\section{Split of pre-pulse kinetic energy between propulsion and deformation}

\subsection{Result}

A liquid sphere of radius $R$ and uniform density $\rho$ is at rest. A short pressure pulse acts on its surface,
\begin{equation}
p(\theta,t)=f(t)\,q(\theta),\qquad q(\theta)=\sum_{l=0}^{\infty}a_l P_l(\cos\theta),\qquad T=\int f(t)\,dt ,
\label{pulse}
\end{equation}
where $P_l$ are the Legendre polynomials with $P_l(1)=1$, $f$ is a dimensionless time profile, and $\theta$ is measured from the pole that faces the laser. Let $E_{\mathrm{cm}}$ be the kinetic energy of the centre-of-mass motion after the pulse, and let the deformation energy $E_{\mathrm{def}}$ be the kinetic energy in the centre-of-mass frame at the same instant. For an inviscid, incompressible liquid in the impulsive limit,
\begin{equation}
E_{\mathrm{cm}}=\frac{2\pi R T^2}{3\rho}\,a_1^2,\qquad
E_{\mathrm{def}}=\frac{2\pi R T^2}{\rho}\sum_{l=2}^{\infty}\frac{l\,a_l^2}{2l+1},
\label{energies}
\end{equation}
and therefore, if $a_1\neq 0$,
\begin{equation}
\boxed{\;\eta\equiv\frac{E_{\mathrm{def}}}{E_{\mathrm{cm}}}=\sum_{l=2}^{\infty}\frac{3l}{2l+1}\,\frac{a_l^2}{a_1^2}\;}
\label{ratio}
\end{equation}

For a cosine pressure on the lit half,
\begin{equation}
q(\theta)=\begin{cases}p_0\cos\theta, & 0\le\theta\le\pi/2,\\ 0, & \pi/2<\theta\le\pi,\end{cases}
\label{halfcos}
\end{equation}
the sum has the closed form
\begin{equation}
\eta=\frac{8}{\pi}-2,\qquad
\frac{E_{\mathrm{def}}}{E_{\mathrm{cm}}+E_{\mathrm{def}}}=\frac{\eta}{1+\eta}=\frac{8-2\pi}{8-\pi}.
\label{closed}
\end{equation}
The ratio contains neither the radius, the density, the pressure amplitude nor the pulse duration. These quantities set the size of both energies through the common factor $RT^2p_0^2/\rho$.

\subsection{Premises}

\textbf{Liquid.} The density is uniform and constant, the viscosity is zero, the mass of the drop is constant, and no body force acts.

\textbf{Surface pressure.} The profile $q$ is continuous and symmetric about the laser axis. The sum in \eqref{energies} is finite. For the profile \eqref{halfcos} this is proved below.

\textbf{Impulsive limit.} Let $\tau$ be the pulse duration and $V$ the velocity scale of the liquid. With lengths in units of $R$, times in units of $\tau$, velocities in units of $V$ and pressures in units of $\rho RV/\tau$, the Euler equation becomes
\begin{equation}
\frac{\partial\mathbf v}{\partial t'}+\delta\,(\mathbf v\cdot\nabla')\mathbf v=-\nabla' p',\qquad \delta=\frac{V\tau}{R}.
\label{scaled}
\end{equation}
The parameter $\delta$ is also the scale of the surface displacement during the pulse, divided by $R$. The impulsive model sets $\delta=0$: the convective term is absent, and the pressure acts on the fixed sphere $r=R$.

The surface tension is taken as uniform, so the capillary pressure on this fixed sphere is the same at every point. It adds to the $l=0$ part of the surface pressure, which has no gradient inside the drop and, as the proof shows, gives no motion.

\subsection{Proof of the general formula}

\textbf{Step 1: from pressure to velocity.} With $\delta=0$ the equation of motion is $\rho\,\partial_t\mathbf u=-\nabla p$. Its time integral over the pulse, starting from rest, is
\begin{equation}
\rho\,\mathbf u=-\nabla\Pi,\qquad \Pi(\mathbf r)=\int p(\mathbf r,t)\,dt .
\label{impulse}
\end{equation}
Incompressibility, $\nabla\cdot\mathbf u=0$, then requires
\begin{equation}
\nabla^2\Pi=0\quad (r<R),\qquad \Pi=T\,q(\theta)\quad (r=R).
\label{dirichlet}
\end{equation}
The velocity after the pulse thus follows from a Dirichlet problem for the pressure impulse $\Pi$.

\textbf{Step 2: the pressure impulse inside the drop.} The functions $r^lP_l(\cos\theta)$ satisfy Laplace's equation and are regular at the centre. The solution of \eqref{dirichlet} is
\begin{equation}
\Pi(r,\theta)=T\sum_{l=0}^{\infty}a_l\left(\frac rR\right)^{l}P_l(\cos\theta),\qquad r<R .
\label{series}
\end{equation}
To justify this, put $x=\cos\theta$. Orthogonality of the Legendre polynomials gives
\begin{equation}
a_l=\frac{2l+1}{2}\int_{-1}^{1}q\,P_l(x)\,dx,\qquad |a_l|\le(2l+1)\max|q| ,
\label{coeff}
\end{equation}
because $|P_l(x)|\le1$ on the interval. For $r<R$ the factor $(r/R)^l$ therefore makes the series and its derivatives converge absolutely. The series is the Legendre expansion of the Poisson integral of $Tq$, which is harmonic inside the sphere and takes the continuous boundary values $Tq$. The maximum principle excludes a second solution.

\textbf{Step 3: total kinetic energy.} Consider first the liquid inside a concentric sphere of radius $s<R$, where all series converge absolutely. Since $\Pi$ is harmonic, $|\nabla\Pi|^2=\nabla\cdot(\Pi\nabla\Pi)$, and the divergence theorem gives
\begin{equation}
E(s)=\frac{\rho}{2}\int_{r<s}|\mathbf u|^2\,d^3r
=\frac{1}{2\rho}\int_{r<s}|\nabla\Pi|^2\,d^3r
=\frac1{2\rho}\oint_{r=s}\Pi\,\frac{\partial\Pi}{\partial r}\,dS .
\label{green}
\end{equation}
On this surface, with $\lambda=s/R$,
\begin{equation}
\Pi=T\sum_l a_l\lambda^lP_l(x),\qquad
\frac{\partial\Pi}{\partial r}=\frac{T}{s}\sum_l l\,a_l\lambda^lP_l(x),\qquad dS=2\pi s^2\,dx .
\end{equation}
The orthogonality relation
\begin{equation}
\int_{-1}^{1}P_l(x)P_m(x)\,dx=\frac{2}{2l+1}\,\delta_{lm}
\label{orth}
\end{equation}
removes all products of different orders. What remains is
\begin{equation}
E(s)=\frac{1}{2\rho}\,2\pi s^2\,\frac{T^2}{s}\sum_{l=1}^{\infty}\frac{2l\,a_l^2\lambda^{2l}}{2l+1}
=\frac{2\pi sT^2}{\rho}\sum_{l=1}^{\infty}\frac{l\,a_l^2}{2l+1}\,\lambda^{2l}.
\end{equation}
Every term is non-negative and grows with $s$, so the limit $s\to R$ may be taken term by term (monotone convergence):
\begin{equation}
E=\frac{2\pi RT^2}{\rho}\sum_{l=1}^{\infty}\frac{l\,a_l^2}{2l+1}.
\label{total}
\end{equation}
The coefficient $a_0$ is absent because its factor $l$ is zero: a uniform pressure impulse leaves the liquid at rest.

\textbf{Step 4: centre-of-mass velocity.} Each Cartesian component of $\mathbf u=-\nabla\Pi/\rho$ is harmonic. By the mean-value theorem, its average over any ball $r<s$ equals its value at the centre. The energy \eqref{total} is finite, so $\mathbf u$ is integrable over the whole drop by the Cauchy--Schwarz inequality, and the statement extends to $s=R$. At the centre the gradient of $r^lP_l$ vanishes for $l\ge2$, while $rP_1(\cos\theta)=z$. Hence
\begin{equation}
\mathbf U=\mathbf u(0)=-\frac{a_1T}{\rho R}\,\mathbf e_z .
\label{U}
\end{equation}
The axis $\mathbf e_z$ points from the centre to the lit pole. For $a_1>0$ the drop moves away from the laser.

The surface force gives the same velocity. The total impulse along the axis is
\begin{equation}
-\oint \Pi\cos\theta\,dS=-2\pi R^2T\int_{-1}^{1}q\,x\,dx=-\frac{4\pi R^2}{3}\,a_1T ,
\end{equation}
and division by the mass $M=\tfrac43\pi R^3\rho$ returns \eqref{U}.

\textbf{Step 5: the split.} Write $\mathbf u=\mathbf U+\mathbf w$. Since $\mathbf U$ is the mean velocity, $\int\mathbf w\,d^3r=0$, and the mixed term in the kinetic energy vanishes:
\begin{equation}
E=\frac12MU^2+\frac{\rho}{2}\int|\mathbf w|^2\,d^3r=E_{\mathrm{cm}}+E_{\mathrm{def}} .
\label{konig}
\end{equation}
From \eqref{U},
\begin{equation}
E_{\mathrm{cm}}=\frac12\cdot\frac{4\pi R^3\rho}{3}\cdot\frac{a_1^2T^2}{\rho^2R^2}=\frac{2\pi RT^2}{3\rho}\,a_1^2 ,
\end{equation}
which is the $l=1$ term of \eqref{total}. The terms with $l\ge2$ are therefore $E_{\mathrm{def}}$. This proves \eqref{energies}, and division proves \eqref{ratio}.

The residual velocity is
\begin{equation}
\mathbf w=-\frac{T}{\rho}\,\nabla\sum_{l\ge2}a_l\left(\frac rR\right)^lP_l(\cos\theta).
\end{equation}
The $l=1$ pressure moves the sphere as a rigid body, and the orders $l\ge2$ carry the motion that changes its shape.

\subsection{Proof for the cosine pressure on the lit half}

\textbf{Step 6: expansion coefficients.} Define
\begin{equation}
c_l=\int_0^1x\,P_l(x)\,dx,\qquad a_l=\frac{2l+1}{2}\,p_0\,c_l .
\label{cl}
\end{equation}
For odd $l$ the integrand is even, so $c_l$ is half the integral over $[-1,1]$. By \eqref{orth} with $x=P_1$, this gives $c_1=1/3$ and $c_l=0$ for $l=3,5,\dots$ Consequently $a_1=p_0/2$.

For even $l\ge2$, multiply Legendre's equation
\begin{equation}
l(l+1)P_l=-\frac{d}{dx}\left[(1-x^2)P_l'\right]
\end{equation}
by $x$ and integrate from 0 to 1. The boundary term $x(1-x^2)P_l'$ vanishes at both ends, and a second integration by parts yields
\begin{equation}
l(l+1)c_l=\int_0^1(1-x^2)P_l'\,dx=-P_l(0)+2c_l .
\end{equation}
Because $l(l+1)-2=(l-1)(l+2)$,
\begin{equation}
c_l=-\frac{P_l(0)}{(l-1)(l+2)} .
\label{cl0}
\end{equation}
The generating function at $x=0$ is $(1+t^2)^{-1/2}=\sum_lP_l(0)t^l$. With the rising product $(z)_n=z(z+1)\cdots(z+n-1)$, $(z)_0=1$, its expansion gives
\begin{equation}
P_{2n}(0)=(-1)^n\frac{(1/2)_n}{n!} .
\end{equation}
The two rising products are related by $(1/2)_n=-(2n-1)\,(-1/2)_n$. Inserting this in \eqref{cl0} with $l=2n$ gives
\begin{equation}
c_{2n}=(-1)^n\,\frac{(-1/2)_n}{2\,(n+1)!},\qquad n\ge1 .
\label{c2n}
\end{equation}
The first two values are $c_2=1/8$ and $c_4=-1/48$, so $a_2=5p_0/16$ and $a_4=-3p_0/32$.

The sum through $l=1$ turns negative around the dark pole, whereas the sum through $l=2$ already stays close to the cosine pressure, with its largest deviation, 0.094 $p_0$, at $\theta=\pi/2$. The curves show the profile \eqref{halfcos} and its Legendre sums, each including the uniform term $l=0$, in units of $p_0$. Adding $l=4$ reduces the deviation at $\theta=\pi/2$ and at both poles.

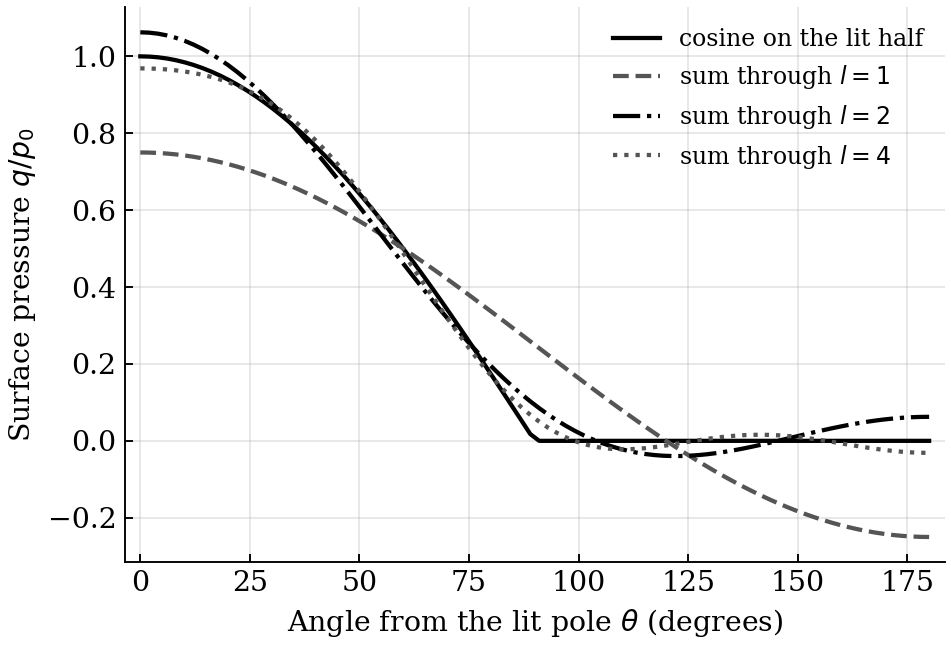

\textbf{Step 7: contribution of each order.} With $a_1=p_0/2$ and \eqref{cl}, the term of order $l$ in \eqref{ratio} is
\begin{equation}
\eta_l=\frac{3l}{2l+1}\cdot\frac{(2l+1)^2c_l^2/4}{1/4}=3l(2l+1)\,c_l^2 .
\label{etal}
\end{equation}
Thus $\eta_2=15/32$ and $\eta_4=3/64$. Summing over $l=2n$ with \eqref{c2n},
\begin{equation}
\eta=\frac32\sum_{n=1}^{\infty}n(4n+1)\left[\frac{(-1/2)_n}{(n+1)!}\right]^2 .
\label{etasum}
\end{equation}

\textbf{Step 8: reduction to a binomial series.} Put $j=n+1$ and
\begin{equation}
b_j=\frac{(-3/2)_j}{j!} .
\end{equation}
Since $(-3/2)_{n+1}=-\tfrac32\,(-1/2)_n$, the bracket in \eqref{etasum} equals $-\tfrac23b_j$. Also $n(4n+1)=(j-1)(4j-3)=4j^2-7j+3$, which vanishes at $j=1$ and equals 3 at $j=0$. With $b_0=1$,
\begin{equation}
\eta=\frac23\left[\sum_{j=0}^{\infty}(4j^2-7j+3)\,b_j^2-3\right].
\label{etab}
\end{equation}

The $b_j$ are the coefficients of
\begin{equation}
F(t)=(1-t)^{3/2}=\sum_{j=0}^{\infty}b_jt^j .
\end{equation}
Their ratio is $b_{j+1}/b_j=1-\tfrac52/(j+1)$, so $|b_j|$ falls as $j^{-5/2}$. The sum of $j|b_j|$ is finite, and the series for $F$ and for $tF'$ converge uniformly on the circle $|t|=1$. This also proves that $\eta$ is finite.

\textbf{Step 9: the three sums.} Set $t=e^{2i\psi}$ with $0\le\psi\le\pi$, so that $|1-t|=2\sin\psi$. Orthogonality of the powers of $t$ on the circle (Parseval's theorem) turns the sums into averages over $\psi$. The first is
\begin{equation}
\sum_j b_j^2=\frac1\pi\int_0^\pi|F|^2\,d\psi=\frac1\pi\int_0^\pi8\sin^3\psi\,d\psi=\frac{32}{3\pi}.
\label{s0}
\end{equation}
With $tF'=\sum_jjb_jt^j=-\tfrac32\,t\,(1-t)^{1/2}$, the second is
\begin{equation}
\sum_j j^2b_j^2=\frac1\pi\int_0^\pi|tF'|^2\,d\psi=\frac1\pi\int_0^\pi\frac92\sin\psi\,d\psi=\frac9\pi .
\label{s2}
\end{equation}
For the mixed sum, let a bar denote the complex conjugate. On the circle $t\bar t=1$, hence
\begin{equation}
tF'\,\bar F=-\frac32\,t(1-\bar t)\,|1-t|=\frac32(1-t)\,|1-t| .
\end{equation}
The imaginary part is odd under $\psi\to\pi-\psi$ and integrates to zero. The real part of $1-t$ is $2\sin^2\psi$, so
\begin{equation}
\sum_j j\,b_j^2=\frac1\pi\int_0^\pi6\sin^3\psi\,d\psi=\frac8\pi .
\label{s1}
\end{equation}

\textbf{Step 10: closed form.} Equations \eqref{s0}--\eqref{s1} give
\begin{equation}
\sum_j(4j^2-7j+3)b_j^2=\frac{36-56+32}{\pi}=\frac{12}{\pi},
\end{equation}
and \eqref{etab} becomes
\begin{equation}
\eta=\frac23\left(\frac{12}{\pi}-3\right)=\frac8\pi-2 .
\end{equation}
This is \eqref{closed}. The fraction of the total kinetic energy follows from $\eta/(1+\eta)$ after multiplication of numerator and denominator by $\pi$.

\subsection{Numerical illustration: a model tin drop}

A model tin drop has a radius of 15 µm and an assumed density of 7000 kg/m³. Its lit half receives the cosine pressure \eqref{halfcos} with an assumed amplitude $p_0$ of 2 × 10⁸ Pa. The pulse is rectangular and lasts 10 ns, so $f=1$ during the pulse and $T=\tau$. The energies below belong to this model.

The order-by-order contributions from \eqref{etal} are:

\begin{center}
\begin{tabular}{lll}
Order $l$ & $\eta_l$ & Share of $\eta$ in percent\\
\hline
2 & 0.4688 & 85.8\\
4 & 0.04688 & 8.58\\
6 & 0.01428 & 2.61\\
8 and above & 0.01657 & 3.03\\
\hline
Sum & 0.5465 & 100
\end{tabular}
\end{center}

The order $l=2$ carries more than half of the deformation energy.

The peak pressure impulse is $p_0\tau$, equal to 2 Pa s. With $a_1=p_0/2$, the speed and the centre-of-mass energy are
\begin{equation}
U=\frac{p_0\tau}{2\rho R},\qquad E_{\mathrm{cm}}=\frac{\pi R\,(p_0\tau)^2}{6\rho}.
\end{equation}
The speed is 9.52 m/s, directed away from the laser. The drop mass is 9.90 × 10⁻¹¹ kg, and the energies are:

\begin{center}
\begin{tabular}{ll}
Quantity & Value in J\\
\hline
$E_{\mathrm{cm}}$ & 4.49 × 10⁻⁹\\
$E_{\mathrm{def}}=\eta E_{\mathrm{cm}}$ & 2.45 × 10⁻⁹\\
$E_{\mathrm{cm}}+E_{\mathrm{def}}$ & 6.94 × 10⁻⁹
\end{tabular}
\end{center}

Deformation takes 35.3 percent of the kinetic energy, and propulsion takes 64.7 percent. Since $E_{\mathrm{def}}=\tfrac12Mw_{\mathrm{rms}}^2$, the root-mean-square speed of the liquid relative to the centre of mass is $w_{\mathrm{rms}}=U\sqrt{\eta}$, equal to 7.04 m/s. With $V=U$, the parameter in \eqref{scaled} is 0.0063; the impulsive model replaces it by zero.